# Minimum counting time for the alpha emissivity of a wafer near counter background

## Problem

The alpha emissivity $\varepsilon$ of a processed silicon wafer is the number of alpha particles that leave its front face, in any outward direction, per unit area and unit time. It is measured with one counter in two consecutive runs. The **sample run**, with the wafer in place, lasts a time $T_s$ and records $N_s$ counts. The **background run**, with a non-emitting blank in place of the wafer, lasts a time $T_b$ and records $N_b$ counts. The counter is occupied for the combined time $T=T_s+T_b$.

The planning emissivity, the efficiency and the background rate below are assumed parameters of a model wafer and a model counter, and the numerical results belong to that model. Counts are pure numbers, and h denotes the hour. "Standard error" means the standard deviation of an estimate over repetitions of the whole measurement.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Wafer diameter, whole face counted | $D$ | 300 mm | given |
| Planning value of the emissivity | $\varepsilon$ | 0.0010 cm⁻² h⁻¹ | assumed |
| Probability that an emitted particle is counted | $\eta$ | 0.85 | assumed |
| Background count rate | $B$ | 1.2 h⁻¹ | assumed |
| Desired standard error of the emissivity | $u$ | 0.00020 cm⁻² h⁻¹ | given |

The premises are:

1. Alpha emission is a Poisson process of constant rate. Each emitted particle is counted independently with probability $\eta$, and the counter has no dead time.
2. Background counts form an independent Poisson process whose constant rate $B>0$ is the same in both runs.
3. The two runs do not overlap, and their durations are fixed before counting starts.
4. The efficiency and the wafer area carry no uncertainty, and the time for exchanging wafer and blank is not part of $T$.

**Tasks**

- **(a)** Derive the standard errors of the net count rate and of the emissivity.
- **(b)** Derive the least combined time that achieves a desired standard error, and its division between the runs.
- **(c)** Evaluate this schedule for the data above.
- **(d)** Find the combined time needed when the sample run takes a fraction 0.25, 0.5 or 0.9 of it. Decide whether a background run of 24 h can be sufficient.
- **(e)** Find what happens to the schedule of (c) if the true emissivity is twice the planning value.
- **(f)** Find the largest background rate for which the measurement fits into 168 h.
- **(g)** The schedule of (c), with each run rounded up to whole hours, yields the made-up readings $N_s$ = 396 and $N_b$ = 229. Report the emissivity with its standard error. Find the bias that a difference in background rate between the runs would cause.

## Solution

### (a) Standard error of the net rate

A wafer of area $A=\pi D^2/4$ emits at the rate $\varepsilon A$. By the thinning theorem for Poisson processes, the counted particles form a Poisson process with the **net rate**

$$S=\eta A\varepsilon .$$

By the superposition theorem, adding the independent background gives a Poisson process with the **gross rate**

$$G=S+B .$$

The counts $N_s$ and $N_b$ are therefore Poisson variables with means $GT_s$ and $BT_b$. They are independent because the runs do not overlap. We estimate the net rate and the emissivity by

$$\hat S=\frac{N_s}{T_s}-\frac{N_b}{T_b},\qquad \hat\varepsilon=\frac{\hat S}{\eta A}. \tag{1}$$

The mean of $\hat S$ is $G-B=S$, so both estimates are unbiased.

The variance of a Poisson variable equals its mean. Dividing a variable by a fixed time divides its variance by the square of that time, and the variances of independent variables add in a difference. The variance of $\hat S$ is thus

$$\sigma^2=\frac{GT_s}{T_s^2}+\frac{BT_b}{T_b^2}=\frac{G}{T_s}+\frac{B}{T_b}. \tag{2}$$

Each term is a rate divided by a time and has the unit h⁻², so $\sigma$ is a rate. By premise 4 the standard error of the emissivity is $\sigma/(\eta A)$. The requirement that it be no larger than $u$ becomes

$$\sigma\le d,\qquad d=\eta A u, \tag{3}$$

where $d$ is the desired standard error of the net rate.

### (b) Least combined time

Multiply Eq. (2) by $T=T_s+T_b$:

$$T\sigma^2=G+B+G\,\frac{T_b}{T_s}+B\,\frac{T_s}{T_b}.$$

Adding $2\sqrt{GB}$ to the first two terms and subtracting it from the last two completes two squares:

$$T\sigma^2=\left(\sqrt G+\sqrt B\right)^2+\left(\sqrt{G\,\frac{T_b}{T_s}}-\sqrt{B\,\frac{T_s}{T_b}}\right)^2 . \tag{4}$$

The first square does not depend on the schedule, and the second cannot be negative. Every schedule with $\sigma\le d$ therefore satisfies

$$T\ \ge\ \frac{\left(\sqrt G+\sqrt B\right)^2}{\sigma^2}\ \ge\ \frac{\left(\sqrt G+\sqrt B\right)^2}{d^2}.$$

The first inequality becomes an equality when the second square in Eq. (4) vanishes, that is, when $GT_b^2=BT_s^2$. The second becomes an equality when $\sigma=d$. One condition fixes the ratio of the durations and the other fixes their scale, so both can be met together. Under premises 1 to 4 the global minimum is

$$\boxed{\,T_{\min}=\frac{\left(\sqrt G+\sqrt B\right)^2}{d^2}\quad\text{at}\quad\frac{T_s}{T_b}=\sqrt{\frac GB}\,} \tag{5}$$

The optimal fraction of the time spent on the sample, and the two durations, are

$$f_0=\frac{\sqrt G}{\sqrt G+\sqrt B},\qquad T_s=\frac{\sqrt G\left(\sqrt G+\sqrt B\right)}{d^2},\qquad T_b=\frac{\sqrt B\left(\sqrt G+\sqrt B\right)}{d^2}. \tag{6}$$

Inserting these durations in Eq. (2) gives $G/T_s=f_0d^2$ and $B/T_b=(1-f_0)d^2$, which add to $d^2$. At the optimum, each run contributes the same fraction of the variance as it takes of the time.

An emitting wafer has $G>B$, so the sample run is the longer one. As $S/B\to0$, the fraction $f_0$ tends to 1/2. The fraction does not depend on $d$, and halving $d$ multiplies both durations by four.

### (c) The schedule in numbers

The wafer area is $A$ = 706.9 cm², and the product of efficiency and area is $\eta A$ = 600.8 cm². The three rates follow:

- Net rate: $S$ = 600.8 cm² × 0.0010 cm⁻² h⁻¹ = 0.6008 h⁻¹.
- Gross rate: $G$ = 0.6008 h⁻¹ + 1.2 h⁻¹ = 1.801 h⁻¹.
- Desired standard error: $d$ = 600.8 cm² × 0.00020 cm⁻² h⁻¹ = 0.1202 h⁻¹.

The wafer contributes fewer counts than the background, with $S/B$ = 0.50. The desired relative standard error is $d/S$ = 20 %.

The square roots are $\sqrt G$ = 1.342 $\mathrm{h}^{-1/2}$ and $\sqrt B$ = 1.095 $\mathrm{h}^{-1/2}$. Equation (5) then gives

$T_{\min}$ = 5.941 h⁻¹ / (0.01444 h⁻²) = **411.4 h**.

The ratio of the durations is $T_s/T_b$ = 1.225, which corresponds to $f_0$ = 0.5506. From Eq. (6), the wafer is counted for $T_s$ = **226.5 h** and the blank for $T_b$ = **184.9 h**.

The expected counts are $GT_s$ = 408 and $BT_b$ = 222. Substituting the durations back into Eq. (2) gives

$\sigma^2$ = 0.00795 h⁻² + 0.00649 h⁻² = 0.01444 h⁻²,

which equals $d^2$, as required.

### (d) Other divisions of the time

Let the sample run take a fraction $f$ of the combined time, with $0<f<1$. Setting $T_s=fT$, $T_b=(1-f)T$ and $\sigma=d$ in Eq. (2) gives the time needed:

$$T(f)=\frac1{d^2}\left(\frac Gf+\frac B{1-f}\right).$$

Equations (5) and (6) imply $G=f_0^2d^2T_{\min}$ and $B=(1-f_0)^2d^2T_{\min}$. Hence

$$\frac{T(f)}{T_{\min}}=\frac{f_0^2}{f}+\frac{(1-f_0)^2}{1-f}=1+\frac{(f-f_0)^2}{f(1-f)}. \tag{7}$$

The last step uses $f_0^2(1-f)+(1-f_0)^2f=(f-f_0)^2+f(1-f)$. With the rates of (c):

| $f$ | $T_s$ (h) | $T_b$ (h) | $T$ (h) | $T/T_{\min}$ |
|---|---|---|---|---|
| 0.25 | 152.4 | 457.2 | 609.7 | 1.482 |
| 0.5 | 207.8 | 207.8 | 415.6 | 1.010 |
| 0.551 (optimum) | 226.5 | 184.9 | 411.4 | 1 |
| 0.9 | 872.6 | 97.0 | 969.6 | 2.357 |

Equal durations need $T=2(G+B)/d^2$, which exceeds the minimum by $(\sqrt G-\sqrt B)^2/d^2$. Here the excess is 4.2 h, or 1.0 %. Giving the fraction 0.9 to the wafer more than doubles the combined time.

The combined time has a broad minimum of 411.4 h at $f_0$ = 0.551 and rises steeply only when one of the runs gets a small share of the time. The figure shows $T(f)$ and its two terms for $G$ = 1.801 h⁻¹, $B$ = 1.2 h⁻¹ and $d$ = 0.1202 h⁻¹. The sample term causes the rise at small $f$, and the background term causes the rise as $f$ approaches 1.

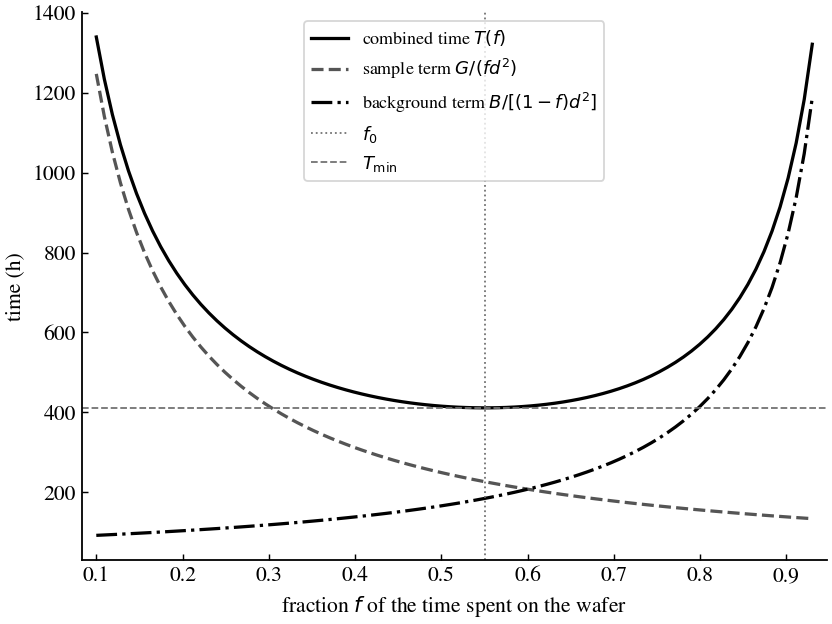

If the background duration is fixed first, solving Eq. (2) with $\sigma=d$ for the sample duration gives

$$T_s=\frac{G}{d^2-B/T_b}.$$

This is positive and finite if and only if $T_b>B/d^2$, and here $B/d^2$ = 83.1 h. A background run of 24 h is therefore **insufficient**, however long the wafer is counted. With that run, the standard error of the emissivity stays above $\sqrt{B/T_b}/(\eta A)$ = 0.00037 cm⁻² h⁻¹, which is 1.86 times the desired value.

### (e) A planning value that is too low

The schedule depends on $G$, and so on the emissivity that is to be measured. If the true emissivity is twice the planning value, the gross rate is $G'=2S+B$ = 2.402 h⁻¹. Keeping the durations of (c), Eq. (2) gives a standard error of

$\sqrt{G'/T_s+B/T_b}$ = 0.131 h⁻¹,

which exceeds $d$ by 8.8 %.

With $G'$ in place of $G$, Eqs. (5) and (6) give a minimum time of 484.6 h and an optimal fraction $f_0'$ = 0.586. Reaching $d$ with the original fraction $f_0$ takes, by Eq. (7),

$$T'=T_{\min}'\left[1+\frac{(f_0-f_0')^2}{f_0(1-f_0)}\right],$$

which is 487.0 h. Of the increase over the planned time, 73.1 h comes from the higher gross rate and 2.4 h from using the wrong fraction. In this example the low planning value costs far more through the total duration than through its division.

### (f) Background rate for a fixed time budget

Return to the planning emissivity. With $G=S+B$, Eq. (5) expands to

$$d^2T_{\min}=S+2B+2\sqrt{B(S+B)} .$$

At fixed $S$ and $d$, the minimum time increases with $B$ and tends to $S/d^2$ as $B\to0$. For $S>0$, comparing squares shows that $B<\sqrt{B(S+B)}<B+S/2$, and therefore

$$\frac{S+4B}{d^2}<T_{\min}<\frac{2S+4B}{d^2}. \tag{8}$$

Here $S/d^2$ = 41.6 h and $4B/d^2$ = 332.4 h, so the bounds are 374.0 h and 415.6 h. The background term accounts for most of the minimum time.

For an available time $T_a$, the largest admissible background rate $B_{\max}$ is the one at which $T_{\min}=T_a$:

$$\sqrt{S+B_{\max}}+\sqrt{B_{\max}}=d\sqrt{T_a}.$$

The sum of these two roots multiplied by their difference equals $S$, so

$$\sqrt{S+B_{\max}}-\sqrt{B_{\max}}=\frac{S}{d\sqrt{T_a}}.$$

Subtracting the second equation from the first gives $2\sqrt{B_{\max}}=(d^2T_a-S)/(d\sqrt{T_a})$. The right side is positive when $T_a>S/d^2$, and under that condition

$$B_{\max}=\frac{\left(d^2T_a-S\right)^2}{4d^2T_a}. \tag{9}$$

The budget $T_a$ = 168 h meets the condition, and $d^2T_a$ = 2.426 h⁻¹. Thus

$B_{\max}$ = (1.825 h⁻¹)² / (9.704 h⁻¹) = **0.343 h⁻¹**.

The background rate of the model counter would have to fall by a factor of 3.5, at unchanged efficiency.

### (g) Evaluating the readings

Rounding up gives $T_s$ = 227 h and $T_b$ = 185 h. Both terms of Eq. (2) decrease when the runs are lengthened, so the rounded schedule satisfies Eq. (3) at the planning rates. Equation (1) gives

$\hat S$ = 396/(227 h) − 229/(185 h) = 0.507 h⁻¹.

Replacing $G$ and $B$ in Eq. (2) by the observed rates gives the variance estimate

$$\hat\sigma^2=\frac{N_s}{T_s^2}+\frac{N_b}{T_b^2}. \tag{10}$$

It is unbiased because the means of $N_s$ and $N_b$ are $GT_s$ and $BT_b$. The readings give $\hat\sigma$ = 0.120 h⁻¹. Dividing $\hat S$ and $\hat\sigma$ by $\eta A$ = 600.8 cm² yields

$\hat\varepsilon$ = **(0.00084 ± 0.00020) cm⁻² h⁻¹**,

where the figure after ± is one estimated standard error. The estimate lies within one standard error of the planning value.

Finally, change premise 2 so that the background rate is $B+\Delta B$ during the sample run and $B$ during the background run. The mean of $\hat S$ becomes $S+\Delta B$, and the emissivity estimate acquires the bias

$$\Delta\varepsilon=\frac{\Delta B}{\eta A}.$$

Neither duration appears in this expression, so longer counting does not reduce the bias. By Eq. (3), its magnitude is below $u$ when $|\Delta B|<d$. For the model counter, the background rates of the two runs must then agree to better than 0.120 h⁻¹, which is 10 % of $B$.